Residual gas pocket in a blind via after vacuum prewetting

A wetting liquid that closes the mouth of a blind via under reduced pressure locks in the gas below it. I want the size of the pocket that is left once the chamber has been vented. I take the size first as a volume, since Boyle's law acts on volume, and then turn it into a position of the meniscus on the wall.

1. Premises and conventions

(a) The via is a vertical circular cylinder of radius R and depth L, with a flat floor at the bottom and an open mouth at the top. Wall and floor are rigid and impermeable.

(b) At the moment of sealing, the liquid lies flat across the mouth. The gas below it fills the whole via, of volume πR²L, at the absolute pressure p_v.

(c) The trapped gas is ideal and its amount stays fixed: none dissolves, none escapes and none is added. Until section 7 it contains no vapour of the liquid.

(d) The temperature of the final state equals that at sealing.

(e) The liquid is incompressible. Above the mouth it forms a thick layer with a broad, flat free surface, on which the chamber gas presses. The chamber pressure is p_v at sealing and P₀ ≥ p_v after venting. I leave gravity out, so at rest the pressure in the liquid equals the chamber pressure everywhere.

(f) The surface tension of the liquid is γ. The contact angle θ, measured through the liquid, has one value on the whole wall, with 0 < θ < 90°. There is no pinning of the contact line.

(g) In the final state the liquid forms a single meniscus across the via, with its contact line on the cylindrical wall and all the gas beneath it.

I write V for the final gas volume and define the equivalent length

ℓ = V/(πR²).   (1)

This is the height of a flat-topped gas column of the same volume. The fraction ℓ/L is then the fraction of the via volume that stays unfilled.

2. Shape of the meniscus and pressure in the gas

Without gravity, the pressure is uniform in the gas and uniform in the liquid. The pressure step across the meniscus is therefore the same at each of its points, and by Laplace's law so is the mean curvature. The axisymmetric surface of constant mean curvature that crosses the axis smoothly is a spherical cap. I call its radius of curvature a.

Because the liquid wets the wall, it stands lowest at the wall, and the gas bulges upward into it along the axis. With r the distance from the axis and z the height, the cap is

z(r) = z_c + √(a² − r²),   (2)

where z_c is the height of the centre of the sphere. Its slope at the wall is

dz/dr at r = R:  −R/√(a² − R²).   (3)

The contact angle fixes this slope. Going inward from the contact line, the meniscus rises at an angle θ to the vertical wall, and the liquid fills the wedge between them. A step inward of length δ thus raises the surface by δ/tan θ, which means dz/dr = −1/tan θ. Equating this to (3) gives

√(a² − R²) = R tan θ,

a² = R²(1 + tan²θ) = R²/cos²θ,

a = R/cos θ.   (4)

For a spherical surface, Laplace's law puts the pressure on the inner side higher by 2γ/a. The gas is on the inner side, so

p_g = P₀ + 2γ/a = P₀ + Δ,  with Δ = 2γ cos θ/R.   (5)

The sign is positive for a wetting liquid: capillarity pulls the liquid into the via and helps the chamber pressure to compress the gas.

3. Boyle's law

The amount of gas and the temperature are the same at sealing and at the end, so the product of pressure and volume is the same too:

p_v πR²L = p_g πR²ℓ.   (6)

I divide by πR² and insert (5):

ℓ/L = p_v/(P₀ + 2γ cos θ/R).   (7)

This is the result for the volume. Equation (6) compares two states and makes no use of the path between them. The gas may warm up while the chamber is being vented; once it is back at the starting temperature with its amount unchanged, (7) holds.

4. The same result from the free energy

I check the factor 2 and the sign of Δ by a route that does not use Laplace's law. Let the meniscus move along the wall without changing its shape, so that the equivalent length changes from ℓ to ℓ + dℓ. Three terms enter the free energy of the via together with the chamber at pressure P₀.

Gas: at constant temperature and amount, the free energy changes by −p dV. The pressure at length ℓ is p_v L/ℓ, so the term is −p_v L πR² dℓ/ℓ.

Chamber: the displaced liquid lifts the free surface against P₀, which costs P₀ πR² dℓ.

Wall: a ring of area 2πR dℓ changes from liquid-covered to gas-covered. The cost per area is γ_SG − γ_SL, the difference between the solid–gas and solid–liquid interfacial energies. Young's equation sets this difference equal to γ cos θ, so the term is 2πRγ cos θ dℓ.

The area of the meniscus stays constant, because its shape does, and so does the area of the broad free surface. Integrating from L to ℓ, I get, up to a constant,

Φ(ℓ) = −p_v πR²L ln(ℓ/L) + P₀ πR²ℓ + 2πRγ cos θ ℓ.   (8)

The first derivative is

dΦ/dℓ = πR² [−p_v L/ℓ + P₀ + 2γ cos θ/R].   (9)

It vanishes at the ℓ of (7), which confirms the capillary term. The second derivative,

d²Φ/dℓ² = πR² p_v L/ℓ²,   (10)

is positive for every ℓ > 0. The slope (9) therefore rises steadily and crosses zero once. The equilibrium is a minimum with respect to shifts of the meniscus, and there is one such equilibrium for given p_v, P₀, γ, θ and R.

5. Where the contact line stands

The equivalent length is not the height of the contact line, because part of the gas sits inside the cap. The centre of the sphere lies a sin θ below the plane of the contact line, so the cap rises above that plane by

s = a − a sin θ = R t,  with t = (1 − sin θ)/cos θ.   (11)

Slicing the cap into discs, with ζ the height above the centre of the sphere, I find its volume:

V_cap = ∫ π(a² − ζ²) dζ, from ζ = a sin θ to ζ = a,

V_cap = πs(3R² + s²)/6 = πR³ t(3 + t²)/6.   (12)

Expressed as an equivalent length, this is

c = V_cap/(πR²) = R t(3 + t²)/6.   (13)

The gas consists of a cylinder of height h, from the floor up to the contact line, and the cap on top of it. Hence ℓ = h + c, and

h = L p_v/(P₀ + Δ) − c.   (14)

The top of the pocket, on the axis, stands at h + s above the floor.

Premise (g) requires 0 ≤ h ≤ L. The upper bound is met: P₀ ≥ p_v and Δ > 0 give ℓ < L, and c > 0 lowers h further. The lower bound is a condition on the sealing pressure,

p_v ≥ (c/L)(P₀ + Δ).   (15)

Below this pressure there is too little gas to fill the cap, so a meniscus with its contact line on the cylindrical wall cannot enclose it. The pocket must then take another shape, with another curvature, and (7) no longer follows from the argument above.

6. What the formula says

The depth L drops out of the fraction (7). At fixed pressures, radius and wetting, a via twice as deep keeps a pocket of twice the volume.

If I left capillarity out, I would get ℓ/L = p_v/P₀. This is larger than (7) by the factor 1 + Δ/P₀.

The radius enters through Δ, which is proportional to 1/R. Differentiating the logarithm of (7) at fixed pressures, γ and θ gives

d ln(ℓ/L)/d ln R = Δ/(P₀ + Δ).   (16)

This is positive, so a narrower via keeps a smaller fraction of unfilled volume.

The liquid also enters before venting. If the chamber stays at p_v until the meniscus comes to rest, the pressure on the liquid is p_v in place of P₀. The same balance then gives

ℓ₁/L = p_v/(p_v + Δ).   (17)

Venting takes the pocket from ℓ₁ to ℓ. Since (6) refers back to the state at sealing, the final value does not depend on whether this intermediate rest was reached.

7. When part of the sealed gas is vapour

Now let the liquid be volatile, with saturation pressure p_s < p_v at the working temperature. I replace the second half of premise (c) by this: the vapour in the via is at p_s both at sealing and at the end, and the change of p_s with the curvature of the meniscus is left out. The fixed amount in Boyle's law is then that of the non-condensable gas alone.

The partial pressure of this gas is p_v − p_s at sealing. In the final state the total pressure is still P₀ + Δ, by (5), so its partial pressure is P₀ + Δ − p_s. Boyle's law for this component reads

(p_v − p_s)L = (P₀ + Δ − p_s)ℓ,

ℓ/L = (p_v − p_s)/(P₀ + Δ − p_s).   (18)

For p_s = 0 this returns (7). To compare the two, I write P = P₀ + Δ and subtract:

p_v/P − (p_v − p_s)/(P − p_s) = p_s(P − p_v)/[P(P − p_s)].   (19)

The right side is positive, because p_s < p_v < P. At the same total sealing pressure, the pocket under a volatile liquid is thus smaller than (7) says: the vapour condenses as the gas is compressed.

The height of the contact line is again h = ℓ − c, now with ℓ from (18), and the condition h ≥ 0 becomes

p_v ≥ p_s + (c/L)(P₀ + Δ − p_s).   (20)

8. Numerical illustration

I take a copper-seeded via with an open diameter of 10 µm and a depth of 100 µm, so R = 5 µm. It is sealed at p_v = 5 kPa and vented to P₀ = 100 kPa. The liquid is a model liquid with an assumed surface tension of 0.07 N/m and an assumed contact angle of 40° on the seed. The results below belong to this model.

Capillary pressure, from (5):
Δ = 2γ cos θ/R = 21.4 kPa.

Final gas pressure:
P₀ + Δ = 121 kPa.

Unfilled fraction, from (7), for a liquid without vapour pressure:
ℓ/L = 0.0412, or 4.12 percent of the via volume.

Equivalent length:
ℓ = 4.12 µm.

This is less than the radius, so the curvature of the meniscus matters for the geometry. From (11) and (13), the cap is s = 2.33 µm high and holds gas equivalent to c = 1.25 µm. The contact line therefore stands at h = 2.87 µm above the floor, and the top of the pocket at 5.20 µm.

Condition (15) asks for a sealing pressure of at least 1.52 kPa, which the chosen pressure meets.

Two comparisons show the part played by capillarity. Without it, the equivalent length would come out as 5 µm, larger by the factor 1.21. And if the meniscus comes to rest before venting, (17) gives ℓ₁ = 18.9 µm. More than half of the total shortening from L to ℓ has then taken place while the chamber is still at its low pressure.

With and without capillarity, the final unfilled fraction ℓ/L is plotted against the open diameter 2R, for the liquid without vapour pressure at p_v = 5 kPa, P₀ = 100 kPa, γ = 0.07 N/m and θ = 40°. The fraction from (7) stays below the constant p_v/P₀, and the gap widens as the via gets narrower.

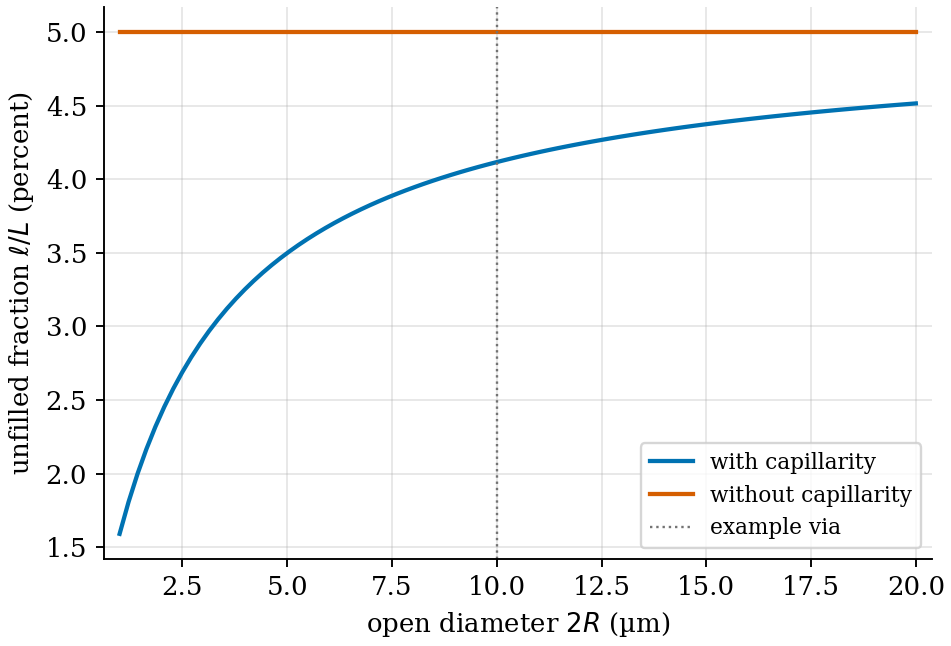

Finally, I give the same liquid an assumed saturation pressure of 2 kPa and keep the total sealing pressure. Condition (20) now asks for at least 3.49 kPa and is met as well. The two cases side by side:

Saturation pressure | unfilled volume | ℓ | h
0 kPa | 4.12 percent | 4.12 µm | 2.87 µm
2 kPa | 2.51 percent | 2.51 µm | 1.26 µm

In this model via, sealing at 5 kPa leaves a gas pocket on the floor in both cases. With the liquid free of vapour pressure, it takes up 4.12 percent of the volume; with the assumed vapour pressure, 2.51 percent.